# Choosing a donor spacing that tolerates a one-site error

Two phosphorus donors in silicon, each holding one electron, are coupled by an exchange energy $J$. You want to place the second donor so that $J$ changes as little as possible if it lands one site too near or too far along the chosen row.

Each electron occupies six conduction-band valleys, whose waves interfere where the two orbitals overlap. The figure shows this effect in a Heitler-London model with smooth trial envelopes. $S$ is the orbital overlap. $S_0$ and $J_0$ are the overlap and exchange with all valley phase factors $c_i$ set to 1. The crosses show that $J/J_0$ follows $(S/S_0)^2$ closely.

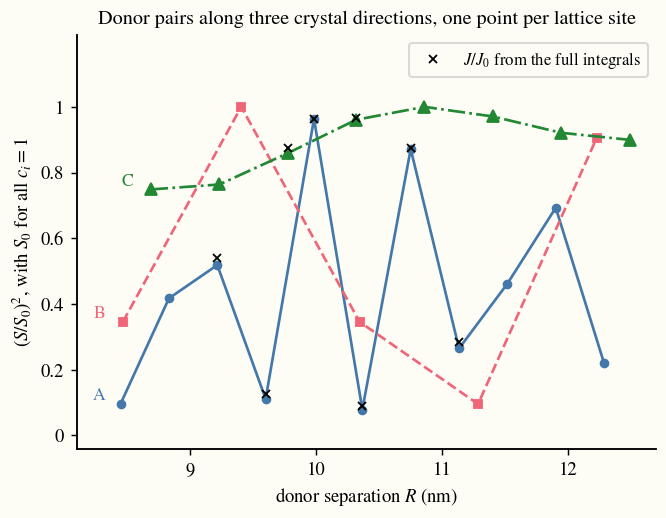

## Exercise

Silicon has two interpenetrating sublattices. Consider only donor pairs on the same one, the case the model covers. The markers show every such site in the plotted part of each row, so a one-site error moves the donor to the next marker.

The target separation must lie between 9.5 and 11 nm. Per site outward, $J_0$ falls by about 24% along row A and 29% along row C. It also falls with distance along row B. Treat these percentages as constant.

Which row and which target site do you choose? For your choice, estimate the ratio of the largest to the smallest $J$ among the target and its two neighbours in the row.

## Solution

**Choose the row.** Compare markers, not the lines between them. In the allowed window, every marker on A has a neighbour several times higher or lower, far more than a 24% change in $J_0$ can offset. B has one marker there, and the curve drops steeply through it from the inner neighbour to the outer one. The decay of $J_0$ makes that drop worse. This leaves C.

**Choose the site.** Since $J\simeq J_0(S/S_0)^2$, a rising curve works against the decay of $J_0$. Two steps along C multiply $J_0$ by $0.71^2\simeq0.50$. On this row $J$ still falls at each step in the range needed, so the inner neighbour has the largest $J$ and the outer one the smallest:

$$\frac{J_\text{inner}}{J_\text{outer}}\simeq 2\,\frac{(S/S_0)^2_\text{inner}}{(S/S_0)^2_\text{outer}}.$$

Reading the green triangles on either side of each candidate gives:

| Target (nm) | Ratio |
|---|---|
| 9.8 | $2\times0.76/0.96\simeq1.6$ |
| 10.3 | $2\times0.86/1.00\simeq1.7$ |
| 10.9 | $2\times0.96/0.97\simeq2.0$ |

**Choose row C, with the target at about 9.8 nm.** The best site is on the slope. At the crest the interference is nearly constant, so the decay of $J_0$ acts almost unopposed.

**Conditions on the choice.** The error must stay within the row. C runs along $[100]$; a diagonal lattice step of only 0.38 nm from the chosen site, partly sideways, can take the calculated $J$ from about 0.5 meV to nearly zero. The model also binds the electrons too weakly for phosphorus. Tighter orbitals would make $J_0$ fall faster, so expect a spread larger than 1.6 in a real device.